# Sudden lattice coupling in dissociative sticking

A molecule that dissociates over a barrier meets a surface atom that is displaced from its rest position and able to recoil. From the premises below we derive how the displacement broadens the sticking curve and lowers the thermal barrier, and how recoil moves the threshold. The last section evaluates the formulas for a model of H$_2$ on Cu(111).

## 1. Premises and conventions

A molecule of mass $m$ approaches the surface with normal speed $v$ and normal energy $E=\tfrac12mv^2$. It strikes one surface atom of mass $M$, whose displacement $Q$, momentum $P$ and velocity $V=P/M$ are counted positive along the outward normal. The surface has temperature $T_s$, and a thermal gas, where one is used, has temperature $T_g$. The symbol $\beta$ denotes a coupling constant, an energy per length. The error function is $\operatorname{erf}y=(2/\sqrt\pi)\int_0^y e^{-s^2}ds$, and $\operatorname{erfc}y=1-\operatorname{erf}y$.

**P1. Rigid-lattice curve.** With the atom held at $Q=0$, the probability of dissociative sticking is a function of the normal energy,

$$S_0(E)=\frac A2\left[1+\operatorname{erf}\frac{E-E_b}{W_0}\right].\tag{1}$$

The saturation value $A$, the centre $E_b>0$ and the width $W_0$ are constants, independent of both temperatures. "Barrier" refers to $E_b$, and "threshold" to the incident energy at which a sticking curve reaches $A/2$. Physical energies are positive, but formula (1) defines a function for all real $E$.

**P2. Linear coupling.** A displacement $Q$ changes the barrier to $E_b-\beta Q$ and leaves $A$ and $W_0$ unchanged:

$$S(E;Q)=\frac A2\left[1+\operatorname{erf}\frac{E-E_b+\beta Q}{W_0}\right].\tag{2}$$

For $\beta>0$ an atom displaced outward offers a lower barrier.

**P3. Harmonic thermal lattice.** Before the collision the atom is a quantum harmonic oscillator of angular frequency $\Omega$, in equilibrium at $T_s$ and uncorrelated with the incoming molecule.

**P4. Sudden collision.** The collision lasts a time $\tau$, and we take the limit $\Omega\tau\to0$. Each molecule sees the barrier that belongs to the value of $Q$ at the start of its collision. The sticking probability is the average of (2) over these frozen values.

**P5. Recoil.** In Sections 3 and 4 the atom is held fixed during the collision. In Sections 5 and 6 it is free: the lattice spring delivers no impulse during $\tau$, and molecule and atom exert forces on each other that depend on their separation along the normal. The barrier keeps the height set by the initial $Q$. Equation (2) then holds, with the same constants, when $E$ is replaced by the kinetic energy of the relative motion.

We use the abbreviations

$$x=\frac{\hbar\Omega}{2k_BT_s},\qquad \lambda=\frac{\beta^2}{2M\Omega^2},\qquad \gamma=1+\frac mM,\qquad \mu=\frac{mM}{m+M}=\frac m\gamma .$$

Here $\lambda$ is an energy and $\mu$ is the reduced mass of the pair.

## 2. Distribution of the frozen coordinate

The average in P4 requires the whole distribution of $Q$. We obtain it, together with that of $P$, from the characteristic function

$$\chi(\kappa,\xi)=\left\langle e^{i(\kappa Q+\xi P)}\right\rangle .$$

In terms of ladder operators with $[a,a^\dagger]=1$,

$$Q=q_0(a+a^\dagger),\qquad P=ip_0(a^\dagger-a),\qquad q_0^2=\frac{\hbar}{2M\Omega},\qquad p_0^2=\frac{\hbar M\Omega}{2}.$$

The exponent becomes $\eta a^\dagger-\eta^*a$ with $\eta=i\kappa q_0-\xi p_0$, so that $|\eta|^2=\kappa^2q_0^2+\xi^2p_0^2$. The commutator of its two terms is a number, and the Baker–Campbell–Hausdorff formula gives

$$e^{\eta a^\dagger-\eta^*a}=e^{-|\eta|^2/2}\,e^{\eta a^\dagger}e^{-\eta^*a}.$$

Expand the last two exponentials and take the expectation value in the number state $|n\rangle$. Terms with unequal powers of $a^\dagger$ and $a$ change $n$ and drop out. The others contain $\langle n|a^{\dagger j}a^j|n\rangle=n!/(n-j)!$, and therefore

$$\langle n|e^{\eta a^\dagger-\eta^*a}|n\rangle=e^{-|\eta|^2/2}\sum_{j=0}^{n}\binom nj\frac{(-|\eta|^2)^j}{j!}.$$

By P3 the state $n$ has probability $(1-t)t^n$, with $t=e^{-2x}$. Differentiating the geometric series $j$ times gives

$$(1-t)\sum_{n\ge j}\binom nj t^n=\bar n^{\,j},\qquad \bar n=\frac{t}{1-t}.$$

The remaining sum over $j$ is the exponential series of $-\bar n|\eta|^2$. Since $2\bar n+1=(1+t)/(1-t)=\coth x$, the result is

$$\chi(\kappa,\xi)=\exp\left[-\tfrac12\left(\kappa^2q_0^2+\xi^2p_0^2\right)\coth x\right].\tag{3}$$

At $\xi=0$ this is the Fourier transform of the probability density of $Q$. That density is thus a Gaussian of zero mean,

$$g(Q)=\frac{e^{-Q^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad \sigma^2=\langle Q^2\rangle=\frac{\hbar}{2M\Omega}\coth\frac{\hbar\Omega}{2k_BT_s}.\tag{4}$$

An equivalent form of the variance is

$$\sigma^2=\frac{k_BT_s}{M\Omega^2}\,x\coth x .\tag{5}$$

The first factor is the classical equipartition value, and $x\coth x$ is the quantum correction. The partial-fraction series $x\coth x=1+\sum_{n\ge1}2x^2/(x^2+n^2\pi^2)$, with $\sum_{n\ge1} n^{-2}=\pi^2/6$, bounds it:

$$1\le x\coth x\le1+\frac{x^2}{3}.\tag{6}$$

The Fourier transform of (3) in both variables is the Wigner distribution of the oscillator. Because (3) factorises, it is the product of $g(Q)$ and a Gaussian in $P$. The velocity of the atom has zero mean and variance

$$\langle V^2\rangle=\frac{p_0^2}{M^2}\coth x=\Omega^2\sigma^2,\tag{7}$$

which is needed in Section 6.

## 3. The averaged sticking curve

By P4 the sticking probability at surface temperature $T_s$ is

$$S(E)=\int_{-\infty}^{\infty}g(Q)\,S(E;Q)\,dQ .$$

We differentiate with respect to $E$, which turns the error function into a Gaussian. The derivative of (2) is bounded, so it may be taken under the integral. With $y=E-E_b$,

$$\frac{dS}{dE}=\frac{A}{\sqrt\pi\,W_0\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}\exp\left[-\frac{(y+\beta Q)^2}{W_0^2}-\frac{Q^2}{2\sigma^2}\right]dQ .$$

The coefficient of $-Q^2$ in the exponent is $\beta^2/W_0^2+1/2\sigma^2=W^2/(2\sigma^2W_0^2)$, where we define $W^2=W_0^2+2\beta^2\sigma^2$. Completing the square gives

$$\frac{(y+\beta Q)^2}{W_0^2}+\frac{Q^2}{2\sigma^2}=\frac{W^2}{2\sigma^2W_0^2}\left(Q+\frac{2\beta\sigma^2y}{W^2}\right)^2+\frac{y^2}{W^2}.$$

The integral over the shifted $Q$ equals $\sqrt{2\pi}\,\sigma W_0/W$, which leaves

$$\frac{dS}{dE}=\frac{A}{\sqrt\pi\,W}\,e^{-(E-E_b)^2/W^2}.\tag{8}$$

For each $Q$, the function (2) lies between $0$ and $A$ and tends to zero as $E\to-\infty$. By dominated convergence its average tends to zero as well. This fixes the constant when (8) is integrated:

$$\boxed{S(E)=\frac A2\left[1+\operatorname{erf}\frac{E-E_b}{W}\right],\qquad W^2=W_0^2+2\beta^2\langle Q^2\rangle .}\tag{9}$$

The averaged curve is again an error function, with the same saturation value and the same centre. The factor 2 comes from the width convention in (1): the derivative of that curve is a Gaussian of variance $W_0^2/2$, and the average adds the variance $\beta^2\sigma^2$ of the barrier to it. The sign of $\beta$ has dropped out.

Inserting (4) gives the temperature dependence of the width,

$$W^2=W_0^2+2\lambda\hbar\Omega\coth x .\tag{10}$$

As $T_s\to0$ the added term tends to the zero-point value $2\lambda\hbar\Omega$. For $x\ll1$ it becomes $4\lambda k_BT_s$, so that $W^2$ is linear in $T_s$. For $\beta\ne0$ the width grows with $T_s$ throughout, because $\coth x$ increases as $x$ decreases. From (9),

$$\frac{\partial S}{\partial W}=-\frac{A\,(E-E_b)}{\sqrt\pi\,W^2}\,e^{-(E-E_b)^2/W^2}.$$

Heating the surface therefore raises the sticking probability below the centre and lowers it above. The curves for different $T_s$ cross at $E=E_b$, where $S=A/2$.

## 4. The thermal rate

### Average over the incident flux

In a Maxwell gas the normal velocity is Gaussian with variance $\theta/m$, where $\theta=k_BT_g$. Molecules arrive at a rate proportional to $v$. We define the rate coefficient $K$ as the number of dissociations per unit area and time, divided by the number density of the gas. With $v\,dv=dE/m$,

$$K=\sqrt{\frac{m}{2\pi\theta}}\int_0^\infty v\,e^{-mv^2/2\theta}S\,dv=\sqrt{\frac{\theta}{2\pi m}}\;S_{\rm th}(\theta),\tag{11}$$

where the thermal sticking probability is

$$S_{\rm th}(\theta)=\frac1\theta\int_0^\infty S(E)\,e^{-E/\theta}dE=S(0)+\int_0^\infty\frac{dS}{dE}\,e^{-E/\theta}dE .$$

The second form follows by parts, since $S$ is bounded. Insert (8) and complete the square once more:

$$\frac{(E-E_b)^2}{W^2}+\frac E\theta=\frac{(E-E^*)^2}{W^2}+\frac{E_b}{\theta}-\frac{W^2}{4\theta^2},\qquad E^*=E_b-\frac{W^2}{2\theta}.$$

The integrand is a Gaussian centred at $E^*$. With $u=E^*/W$, the fraction of its area at positive energies is $1-\tfrac12\operatorname{erfc}u$. Hence

$$S_{\rm th}=\frac A2\operatorname{erfc}\frac{E_b}{W}+S_\infty\left(1-\tfrac12\operatorname{erfc}u\right),\qquad S_\infty=A\exp\left(-\frac{E_b}{\theta}+\frac{W^2}{4\theta^2}\right).\tag{12}$$

The first term is $S(0)$, the integral of $dS/dE$ over negative energies. There $e^{-E/\theta}>1$, so this term is smaller than the integral of $e^{-E/\theta}\,dS/dE$ over the same range, which is $\tfrac12S_\infty\operatorname{erfc}u$. It is also positive, and so

$$1-\tfrac12\operatorname{erfc}u<\frac{S_{\rm th}}{S_\infty}<1 .\tag{13}$$

For the rest of this section we assume $u\gg1$ and replace $S_{\rm th}$ by $S_\infty$, with the relative error bounded by (13). Since $u=E_b/W-W/2\theta$ increases as $W$ decreases, the same condition covers the rigid lattice.

### Lowering of the barrier

Split $W^2$ in (12) into its two parts:

$$S_\infty=A\exp\left(-\frac{E_b}{\theta}+\frac{W_0^2}{4\theta^2}\right)e^{\Delta/\theta},\qquad \Delta=\frac{\beta^2\sigma^2}{2\theta}.$$

The factor in front of $e^{\Delta/\theta}$ is the rigid-lattice result. The lattice therefore acts on the rate as if $E_b$ had been replaced by $E_b-\Delta$. With (5),

$$\Delta=\lambda\,\frac{T_s}{T_g}\,x\coth x .\tag{14}$$

For gas and surface at one temperature, and a classical oscillator, this becomes

$$\boxed{\Delta=\lambda=\frac{\beta^2}{2M\Omega^2}\qquad(T_s=T_g,\ \ \hbar\Omega\ll k_BT_s).}\tag{15}$$

At equal temperatures and finite $x$, inequality (6) shows that the frozen-lattice value (14) exceeds $\lambda$ by at most $\lambda x^2/3$.

The same energy follows from the potential. Reaching the barrier with the atom displaced by $Q$ costs the barrier energy plus the elastic energy,

$$E_b-\beta Q+\tfrac12M\Omega^2Q^2=E_b-\lambda+\tfrac12M\Omega^2(Q-Q^\ddagger)^2,\qquad Q^\ddagger=\frac{\beta}{M\Omega^2}.$$

The lowest total is $E_b-\lambda$. At $Q^\ddagger$ the barrier has dropped by $2\lambda$, and $\lambda$ has been spent on the spring.

No relaxation during the collision is needed to reach this point. By (12), applied to the curve (2), a frozen displacement $Q$ reacts with a weight proportional to $e^{\beta Q/\theta}$. The reactive collisions are then distributed as $g(Q)e^{\beta Q/\theta}$, a Gaussian of variance $\sigma^2$ centred at $\beta\sigma^2/\theta$. Under the conditions of (15) this centre is $Q^\ddagger$: the reaction selects atoms that thermal motion has already displaced.

### Arrhenius slope

Define the activation energy of the sticking probability as $E_a=-d\ln S_\infty/db$, with $b=1/\theta$. It depends on which temperatures are varied. If gas and surface are heated together, $x=\hbar\Omega b/2$ and

$$\ln\frac{S_\infty}{A}=-bE_b+\frac{b^2W_0^2}{4}+\lambda b\,x\coth x .$$

Using $b\,dx/db=x$, we find

$$E_a=E_b-\frac{W_0^2}{2\theta}-\lambda\left(2x\coth x-\frac{x^2}{\sinh^2x}\right).\tag{16}$$

The bracket tends to 1 as $x\to0$, so in the classical limit the lattice lowers the activation energy by $\lambda$ too.

If the gas is heated at fixed $T_s$, the width $W$ is constant, and (12) gives $E_a=E^*=E_b-W_0^2/2\theta-2\Delta$. The lattice contribution to this slope is $2\Delta$.

## 5. Recoil of an atom at rest

We now release the atom, as described in P5. Along the outward normal the molecule has velocity $-v$ and the atom has velocity $V$, so they close at the speed $w=v+V$. Their kinetic energy separates as

$$\tfrac12mv^2+\tfrac12MV^2=\frac{(MV-mv)^2}{2(m+M)}+\tfrac12\mu w^2 .\tag{17}$$

On expanding the right side the terms in $vV$ cancel, and the terms in $v^2$ and $V^2$ add up to the left side.

The first term on the right is the energy of the centre of mass. The pair is isolated during the collision, so its total momentum $MV-mv$ is conserved and this energy cannot be spent on the barrier. What is available is the relative energy $\varepsilon=\tfrac12\mu w^2$.

For an atom initially at rest, $w=v$ and

$$\varepsilon=\frac\mu m\,E=\frac E\gamma .$$

The remainder, $Em/(m+M)$, stays in the motion of the centre of mass. The threshold is reached when $\varepsilon=E_b$, that is, at the incident energy

$$\boxed{E_{\rm th}=\left(1+\frac mM\right)E_b .}\tag{18}$$

The replacement of $E$ by $E/\gamma$ does not involve $Q$, so the average of Section 3 carries over unchanged:

$$S_{\rm rec}(E)=S(E/\gamma)=\frac A2\left[1+\operatorname{erf}\frac{E-\gamma E_b}{\gamma W}\right].\tag{19}$$

On the scale of incident energy, recoil stretches both the centre and the width by $\gamma$. For $m/M\to0$ the curve returns to (9).

## 6. Recoil of a moving atom

Equation (19) sets $V=0$. To include the initial motion of the atom we add one premise.

**P6. Initial velocity.** The initial $Q$ and $V$ are drawn from the Wigner distribution of Section 2, and collisions occur at a rate proportional to the closing speed $w$, for $w>0$.

Since $Q$ and $V$ are independent in that distribution, the average over $Q$ can be done first. It gives the function $S$ of (9), evaluated at $\varepsilon$.

### Beam of fixed energy

For $\Omega\sigma\ll v$, the sticking probability per incident molecule is the average over $V$

$$S_{\rm beam}(E)=\left\langle\frac wv\,S\!\left(\tfrac12\mu w^2\right)\right\rangle_V ,\tag{20}$$

in which $w<0$ contributes zero. The relative energy is $\varepsilon=E/\gamma+\mu vV+\tfrac12\mu V^2$.

Take the limit $\Omega\sigma/v\to0$ at fixed $\mu v\Omega\sigma/W$. The weight $w/v$ tends to 1. The last term of $\varepsilon$, which is $V/2v$ times the middle one, drops out. What remains is a Gaussian shift $\mu vV$ of the energy, whose variance by (7) is $\mu^2v^2\Omega^2\sigma^2=2\mu\Omega^2\sigma^2E/\gamma$.

This is the problem solved in Section 3, with $\mu vV$ in place of $\beta Q$. Twice the variance adds to the squared width:

$$S_{\rm beam}(E)=\frac A2\left[1+\operatorname{erf}\frac{E/\gamma-E_b}{\sqrt{W^2+4\mu\Omega^2\sigma^2E/\gamma}}\right].\tag{21}$$

In this limit the threshold remains $\gamma E_b$. As in (8), we define the width by writing the slope at the threshold as $A/(\sqrt\pi\,W_{\rm beam})$. Then

$$W_{\rm beam}=\gamma\sqrt{W_0^2+2\beta^2\sigma^2+4\mu\Omega^2\sigma^2E_b}.\tag{22}$$

The ratio of the velocity term to the displacement term under the root is

$$\rho=\frac{2\mu\Omega^2E_b}{\beta^2}=\frac\mu M\,\frac{E_b}{\lambda},\tag{23}$$

which is independent of $T_s$. The displacement supplies the larger part of the lattice broadening when $\lambda>\mu E_b/M$.

### Thermal gas

For a Maxwell gas, $v$ and $V$ are independent Gaussian variables. Their sum $w$ is Gaussian with variance $\theta/m+\Omega^2\sigma^2$. We write this variance as $\theta_*/\mu$, and (5) gives

$$\theta_*=k_B\,\frac{MT_g+mT_s\,x\coth x}{M+m}.\tag{24}$$

The rate coefficient is the integral of $wS(\tfrac12\mu w^2)$ over this Gaussian for $w>0$. That is the integral (11) with $\mu$ in place of $m$ and $\theta_*$ in place of $\theta$:

$$K=\sqrt{\frac{\theta_*}{2\pi\mu}}\;S_{\rm th}(\theta_*).\tag{25}$$

If the atom starts at rest, the second term in the numerator of (24) is absent and $\theta_*=\theta/\gamma$. The exponent in (12) then contains $\gamma E_b/\theta$, in agreement with (18).

If the atom is classical and has the temperature of the gas, $\theta_*=\theta$. Recoil then multiplies the rate coefficient by $\sqrt{m/\mu}=\sqrt\gamma$ and leaves the exponent unchanged. The factor $1+m/M$ thus belongs to the beam threshold, and the equilibrium barrier keeps the lowered value $E_b-\lambda$ of (15).

## 7. Range of validity

| Result | Premises used |
|---|---|
| Unchanged centre and width $W$, (9) | P1–P4, atom held fixed |
| Barrier lowering $\Delta$, (14) | The same, with a Maxwell gas and $u\gg1$ |
| Barrier lowering $\lambda$, (15) | The same, with $T_s=T_g$ and $x\ll1$ |
| Threshold $\gamma E_b$ and width $\gamma W$, (19) | P1–P5, atom initially at rest |
| Beam curve and width, (20)–(22) | P1–P6, $\Omega\sigma\ll v$ |
| Rate coefficient with recoil, (25) | P1–P6, Maxwell gas |

## 8. Illustration: H$_2$ on Cu(111) with weak coupling

**Inputs.** The masses are $m$ = 2.016 amu and $M$ = 63.546 amu. The surface, and the gas where one is used, are at 600 K. We assume a barrier $E_b$ = 0.6 eV, a rigid-lattice width $W_0$ = 0.1 eV, a coupling $\beta$ = 0.3 eV/Å and a collision length $\ell$ = 0.5 Å. The results below belong to this model, with its assumed parameters. Probabilities are given in units of $A$.

For the frequency we assume that the surface oscillator has the classical mean-square displacement of one Cartesian coordinate in a Debye solid. Averaging $\omega^{-2}$ over the Debye spectrum $3\omega^2/\omega_D^3$ gives $3/\omega_D^2$, so $\Omega=\omega_D/\sqrt3$, with $\hbar\omega_D=k_B\Theta_D$. The compiled Debye temperature of copper is $\Theta_D$ = 343 K (listed by Wikipedia).

**The oscillator.** These inputs give $\hbar\Omega$ = 17.1 meV and $M\Omega^2$ = 4.43 eV/Å$^2$. A molecule with energy $E_b$ has the speed 7.58 km/s. Taking $\tau$ as $\ell$ divided by this speed, the small parameter of P4 is $\Omega\tau$ = 0.17.

At the chosen temperature $x$ = 0.165 and $x\coth x$ = 1.009. Equation (4) gives $\sigma$ = 0.109 Å, so the barrier fluctuates with a standard deviation $\beta\sigma$ = 32.6 meV. The coupling energy is $\lambda$ = 10.2 meV. The coupling is weak in the sense that both $\lambda/E_b$ = 0.017 and $2\beta^2\sigma^2/W_0^2$ = 0.21 are below 1.

**The beam curve.** The table gives the threshold, the width and the sticking probability for a beam with $E$ = 0.4 eV.

| Treatment | Threshold (eV) | Width (eV) | $S/A$ |
|---|---|---|---|
| Rigid lattice, (1) | 0.600 | 0.100 | 0.00234 |
| Frozen displacement, (9) | 0.600 | 0.110 | 0.00510 |
| With recoil from rest, (19) | 0.619 | 0.114 | 0.00320 |
| With initial velocity, (21) and (22) | 0.619 | 0.130 | 0.00650 |

The frozen displacement widens the curve by 10% and multiplies the sticking probability at this energy by 2.18. Recoil, with $\gamma$ = 1.032, raises the threshold by 19.0 meV, which exceeds $\lambda$. Equation (23) gives $\rho$ = 1.82, so at this coupling the velocity of the atom adds more to the squared width than its displacement does. At the beam energy $\Omega\sigma/v$ = 0.045, and numerical integration of (20), without the limit that leads to (21), gives $S/A$ = 0.00720.

At which beam energies does the motion of the lattice help sticking, and at which does it hinder it? The figure shows $S/A$ against $E$ on a logarithmic scale for the four treatments of the table, at $T_s$ = 600 K and $\beta$ = 0.3 eV/Å. Far below the barrier the broadening wins and all three lattice curves lie above the rigid one, whereas at $E_b$ the frozen-displacement curve crosses the rigid one and the two curves with recoil lie below it, reaching $A/2$ only at $\gamma E_b$ = 0.619 eV.

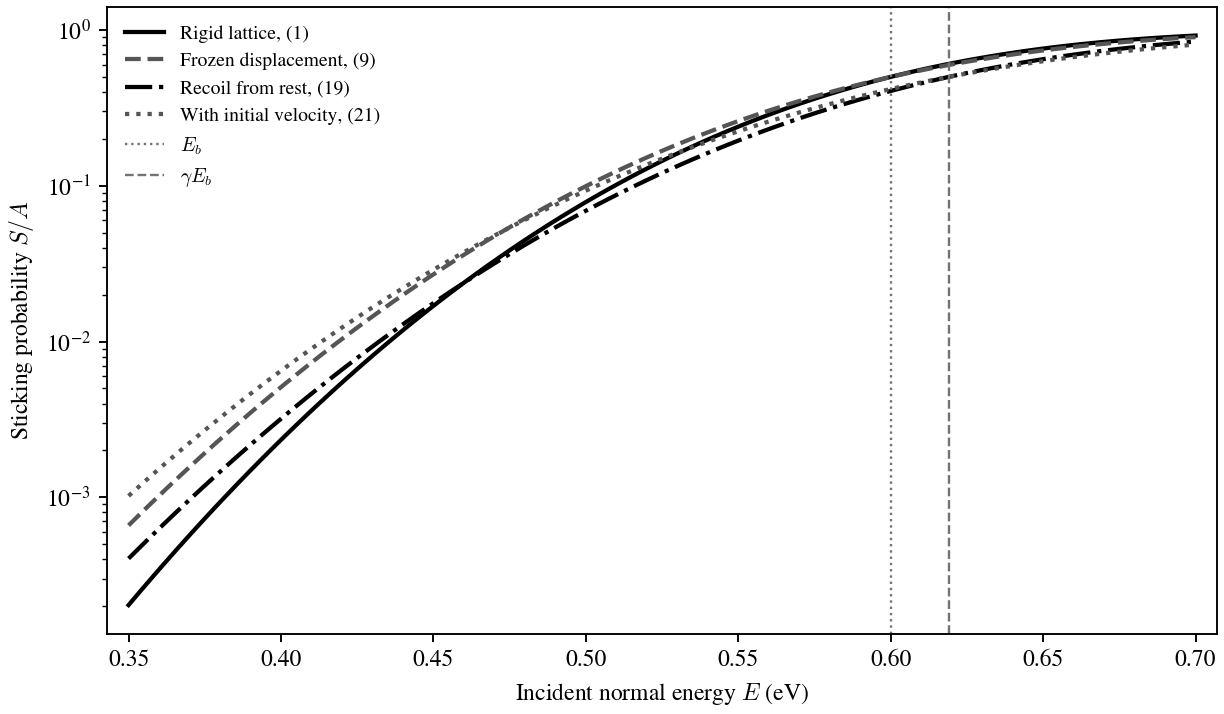

**The thermal rate.** With the atom held fixed, $E^*$ = 0.483 eV and $u$ = 4.39. By (13), the relative error of $S_\infty$ is bounded by 2.8 × 10⁻¹⁰. The thermal sticking probability $S_{\rm th}/A$ rises from 2.32 × 10⁻⁵ on the rigid lattice to 2.83 × 10⁻⁵ with the frozen displacement, a factor $e^{\Delta/\theta}$ = 1.22.

The barrier lowering (14) is $\Delta$ = 10.26 meV, compared with the classical value $\lambda$ = 10.16 meV of (15). The lattice lowers the Arrhenius energy by 10.4 meV when gas and surface are heated together, and by 20.5 meV when the gas is heated at fixed $T_s$.

Recoil from rest would multiply the fixed-atom rate coefficient by 0.744. With the thermal velocity of the atom included, (25) gives the factor 1.019, compared with the classical limit $\sqrt\gamma$ = 1.016. In this model recoil therefore sets the shift of the beam threshold, while the barrier coupling makes the larger change to the equilibrium rate.